Leading finite-size shift of hydrogenic s levels

A nucleus of finite extent binds an s electron less strongly than a point charge does. At leading order the shift depends on one property of the nuclear charge distribution, its mean square radius, and on the cube of the reduced mass. This section derives the shift, starting from an attempt that gets the mass wrong, and applies it to the ground states of ⁶Li²⁺ and ⁷Li²⁺.

Conventions and premises

Units are ħ = c = 1 until numbers are needed, and α is the fine-structure constant. The nucleus has charge number Z, mass M and a spherical charge density Ze ρ(r), with ρ normalised to one and centred on the nuclear centre of mass. Its moments are

⟨r^k⟩ = ∫ r^k ρ(r) d³r,

and ⟨r²⟩ and ⟨r³⟩ are taken to be finite. The rms charge radius is r_c = √⟨r²⟩.

At leading order in Zα, the two-component reduction of the Dirac Hamiltonian leaves the kinetic energy p_e²/(2m_e) and the electrostatic potential acting on the upper two components, apart from the rest energy. The nucleus is treated as nonrelativistic, with kinetic energy p_N²/(2M). In the frame of zero total momentum p_e = p and p_N = −p, so the point-nucleus Hamiltonian in the relative coordinate r is

H₀ = p²/(2m_r) − Zα/r,  1/m_r = 1/m_e + 1/M.

The electron spin is a spectator in H₀. The finite-size shift ΔE is the first-order energy of the difference δV between the potential of the extended nucleus and that of the point nucleus, taken at leading order in the ratio of nuclear to atomic size. A positive ΔE raises the level.

1. An attempt that goes wrong

The following argument is wrong, and so is its result.

Wrong attempt. The extra potential δV is confined to the region of the nuclear charge, where the electron density hardly varies. Hence

ΔE = |ψ(0)|² ∫ δV d³r = (2π/3) Zα |ψ(0)|² ⟨r²⟩.

The particle that samples the nuclear interior is the electron. Its mass therefore fixes the density at the origin:

|ψ(0)|² = (Zα m_e)³/(π n³).

Substitution gives

ΔE_wrong = (2/3)(Zα)⁴ m_e³ ⟨r²⟩/n³.

For Z = 3 and n = 1, with assumed rms radii of 2.6 × 10⁻¹⁵ m for ⁶Li and 2.4 × 10⁻¹⁵ m for ⁷Li, this gives the wrong values 3.5472 × 10⁻⁶ eV and 3.0225 × 10⁻⁶ eV. End of the wrong attempt.

2. The symptom

First-order perturbation theory requires an eigenfunction of the unperturbed Hamiltonian. The density used in the attempt belongs, for n = 1, to the function ψ(r) = N e^(−κr) with κ = Zα m_e. Whether this is an eigenfunction of H₀ can be checked by computing H₀ψ/ψ, which must then be the same at every r.

For a function of r alone, p²ψ = −(ψ″ + 2ψ′/r). With ψ′ = −κψ and ψ″ = κ²ψ,

H₀ψ/ψ = −κ²/(2m_r) + (κ/m_r − Zα)/r.

The attempt's κ leaves the coefficient

κ/m_r − Zα = Zα (m_e/m_r − 1) = Zα m_e/M.

Thus H₀ψ/ψ contains the term Zα m_e/(M r). It varies with r for every finite M and diverges at the origin, the very point at which the attempt evaluates the density. The function is not an eigenfunction of H₀.

3. The faulty line

The faulty line is

|ψ(0)|² = (Zα m_e)³/(π n³).

The formula for ΔE in terms of |ψ(0)|² is sound, as the next section shows. The error lies in the reason given for the density. The potential δV depends on the distance between electron and nucleus, so the density required is that of the relative coordinate at zero separation. The kinetic energy of that coordinate contains both masses. Setting the 1/r term of H₀ψ/ψ to zero gives κ = Zα m_r, and the mass in the density is m_r.

4. The mended derivation

Step 1: the extra potential. A thin spherical shell of radius s produces the potential of a point charge outside itself and a constant potential inside. Its contribution to the attraction is therefore −Zα/r for r > s and −Zα/s for r < s. Adding the shells with weight ρ(s) and subtracting the point potential −Zα/r gives

δV(r) = Zα ∫_{s>r} ρ(s) (1/r − 1/s) d³s.

For ρ ≥ 0 the integrand is nonnegative, so δV ≥ 0 and the s level moves up.

Step 2: its volume integral. Since the integrand is nonnegative, the order of integration may be exchanged. For a fixed shell radius s the relative coordinate runs over 0 < r < s:

4π ∫₀^s (1/r − 1/s) r² dr = 4π (s²/2 − s²/3) = (2π/3) s².

Averaging over the shells yields

∫ δV d³r = (2π/3) Zα ⟨r²⟩.

No shape for ρ has been assumed.

The same integral follows from the nuclear form factor,

F(k) = ∫ ρ(r) [sin(kr)/(kr)] d³r = 1 − k²⟨r²⟩/6 + … .

The Fourier transform of δV is 4πZα [1 − F(k)]/k². Its value at k → 0 is the volume integral of δV, and the k² term of F gives (2π/3) Zα ⟨r²⟩ again.

Step 3: the density at zero separation. Put q = Zα m_r. The normalised s eigenfunctions of H₀ are

ψ_n(r) = √(q³/(π n⁵)) e^(−qr/n) L(2qr/n),

where L is the associated Laguerre polynomial of degree n − 1 and upper index 1, with L(0) = n. Therefore

|ψ_n(0)|² = q³ n²/(π n⁵) = (Zα m_r)³/(π n³).

Step 4: replacing the density by its value at the origin. The first-order energy is

E₁ = ∫ |ψ_n(r)|² δV(r) d³r.

Near the origin L(x) = n − n(n − 1)x/2 + …, so that e^(−qr/n) L(2qr/n) = n(1 − qr + …) and

|ψ_n(r)|² = |ψ_n(0)|² (1 − 2qr + …).

The leading term in q times the nuclear radius is obtained by keeping the 1.

For the ground state this step can be bounded. There |ψ₁(r)|² = |ψ₁(0)|² e^(−2qr), and 1 − 2qr ≤ e^(−2qr) ≤ 1. The integral needed for the lower bound is

4π ∫₀^s r (1/r − 1/s) r² dr = 4π (s³/3 − s³/4) = (π/3) s³.

Dividing 2q(π/3)⟨r³⟩ by (2π/3)⟨r²⟩ gives

(1 − q⟨r³⟩/⟨r²⟩) ΔE ≤ E₁ ≤ ΔE,

where ΔE is the leading term.

Step 5: the result. Combining steps 2 and 3,

ΔE = (2π/3) Zα |ψ_n(0)|² ⟨r²⟩ = (2/3)(Zα)⁴ m_r³ ⟨r²⟩/n³  for l = 0.

For l > 0 the wave function vanishes at the origin, and this term is zero. With ħ and c restored,

ΔE = (2/3)(Zα)⁴ (m_r c²)³ ⟨r²⟩/[(ħc)² n³].

The premises are a spherical charge density with the stated moments, first-order perturbation theory in δV, and leading order in both Zα and q times the nuclear radius.

5. Three charge models

Uniform sphere of radius R. Inside the sphere

δV = Zα [1/r − 3/(2R) + r²/(2R³)],

and outside it δV = 0. Direct integration gives

∫ δV d³r = 4πZα (R²/2 − R²/2 + R²/10) = (2π/5) Zα R².

Since ⟨r²⟩ = 3R²/5, this agrees with the general formula. The shift is

ΔE = (2/5)(Zα)⁴ m_r³ R²/n³.

Gaussian density. For ρ(r) = e^(−r²/b²)/(π^(3/2) b³) the extra potential is δV = Zα erfc(r/b)/r. Its volume integral is πZαb². The mean square radius is 3b²/2, and (2π/3)(3b²/2) = πb², as required.

Fermi density. For ρ(r) proportional to 1/(1 + e^((r−a)/t)), with positive a and t, the exponential tail makes all positive moments finite. Step 2 applies without change, and the parameters a and t enter the leading shift through ⟨r²⟩.

At a fixed rms radius the three models thus give the same leading shift. In the first-order energy the next term carries ⟨r³⟩, which is not fixed by ⟨r²⟩. For the uniform sphere ⟨r³⟩ = R³/2, so the bound of step 4 becomes 5qR/6 relative to the leading shift.

6. The size of the error in ⁶Li²⁺ and ⁷Li²⁺

The atomic masses are taken as 6.015 amu and 7.016 amu. Subtracting three electron masses gives the nuclear masses, with the mass equivalent of the electronic binding energy left out. The rms radii are the assumed values of section 1, so the shifts below are those of a model pair of nuclei. The ground state has n = 1 and Z = 3.

Ground-state finite-size shifts:

⁶Li²⁺, correct: 3.5463 × 10⁻⁶ eV
⁶Li²⁺, wrong (m_e³): 3.5472 × 10⁻⁶ eV
⁷Li²⁺, correct: 3.0218 × 10⁻⁶ eV
⁷Li²⁺, wrong (m_e³): 3.0225 × 10⁻⁶ eV

The ratio of the wrong to the correct shift contains neither the radius nor Z:

ΔE_wrong/ΔE = (m_e/m_r)³ = (1 + m_e/M)³.

The relative excess is

ε = (1 + m_e/M)³ − 1 = 3m_e/M + 3(m_e/M)² + (m_e/M)³.

It equals 2.74 × 10⁻⁴ for ⁶Li²⁺ and 2.35 × 10⁻⁴ for ⁷Li²⁺. In energy the excess is 9.71 × 10⁻¹⁰ eV and 7.09 × 10⁻¹⁰ eV. The attempt overestimates both shifts because m_e > m_r.

For a uniform sphere with the assumed ⁶Li radius, the bound of step 4 is 1.59 × 10⁻⁴ of the leading shift. This is smaller than the excess ε for ⁶Li²⁺. Moreover, E₁ lies at or below the correct ΔE, whereas the wrong value lies above it. The complete first-order integral therefore lies closer to the formula with m_r³ than to the one with m_e³.

The excess ε of the wrong shift is compared with the shortfall 1 − E₁/ΔE of the first-order integral, for a uniform sphere of varying rms radius with the mass of the ⁶Li nucleus, Z = 3 and n = 1. The excess does not depend on the radius, whereas the shortfall grows with it and overtakes the excess near 4.5 × 10⁻¹⁵ m. At the assumed ⁶Li radius the shortfall is still the smaller of the two.

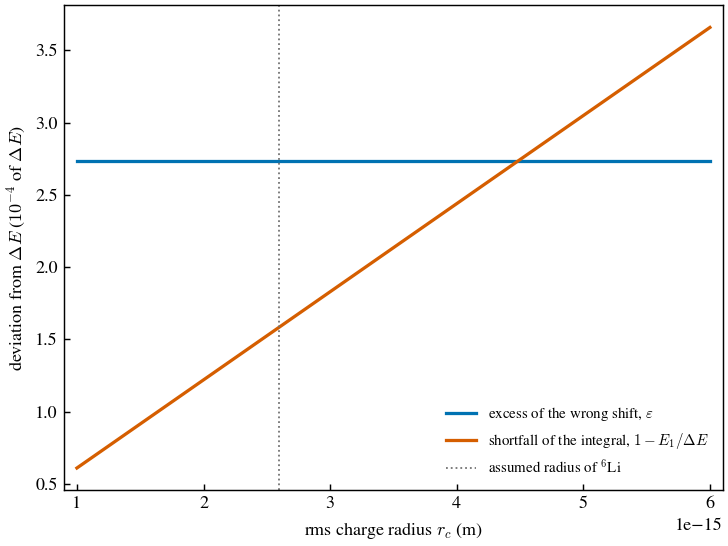

The isotope difference. Let D = ΔE(⁶Li²⁺) − ΔE(⁷Li²⁺) be the finite-size part of the difference between the two ground-state energies. The difference of the point-nucleus energies −(Zα)² m_r/2 is a separate part and is not included in D. The results are

D correct: 5.2448 × 10⁻⁷ eV
D wrong: 5.2474 × 10⁻⁷ eV
excess: 2.62 × 10⁻¹⁰ eV, or 4.99 × 10⁻⁴ of the correct D.

The relative error of D exceeds that of either shift. With ε₆ and ε₇ for the two excesses, and ΔE₆ and ΔE₇ for the correct shifts,

(D_wrong − D)/D = (ε₆ΔE₆ − ε₇ΔE₇)/(ΔE₆ − ΔE₇) = ε₆ + (ε₆ − ε₇) ΔE₇/(ΔE₆ − ΔE₇).

The lighter nucleus has the larger ε, and in this model it also has the larger shift. The last term is therefore positive, and the subtraction amplifies the error.

Equal radii isolate the effect of the mass. If both nuclei had the assumed ⁷Li radius, the attempt would give D = 0. The correct formula gives

D = ΔE₇ [(m_r6/m_r7)³ − 1],

where m_r6 and m_r7 are the two reduced masses. This is negative because m_r6 < m_r7, and its magnitude is 1.18 × 10⁻¹⁰ eV. The lighter nucleus allows a smaller density at zero separation, so the same charge radius produces a smaller shift.

These errors compare two versions of the leading term. They do not bound the contributions of higher order in Zα.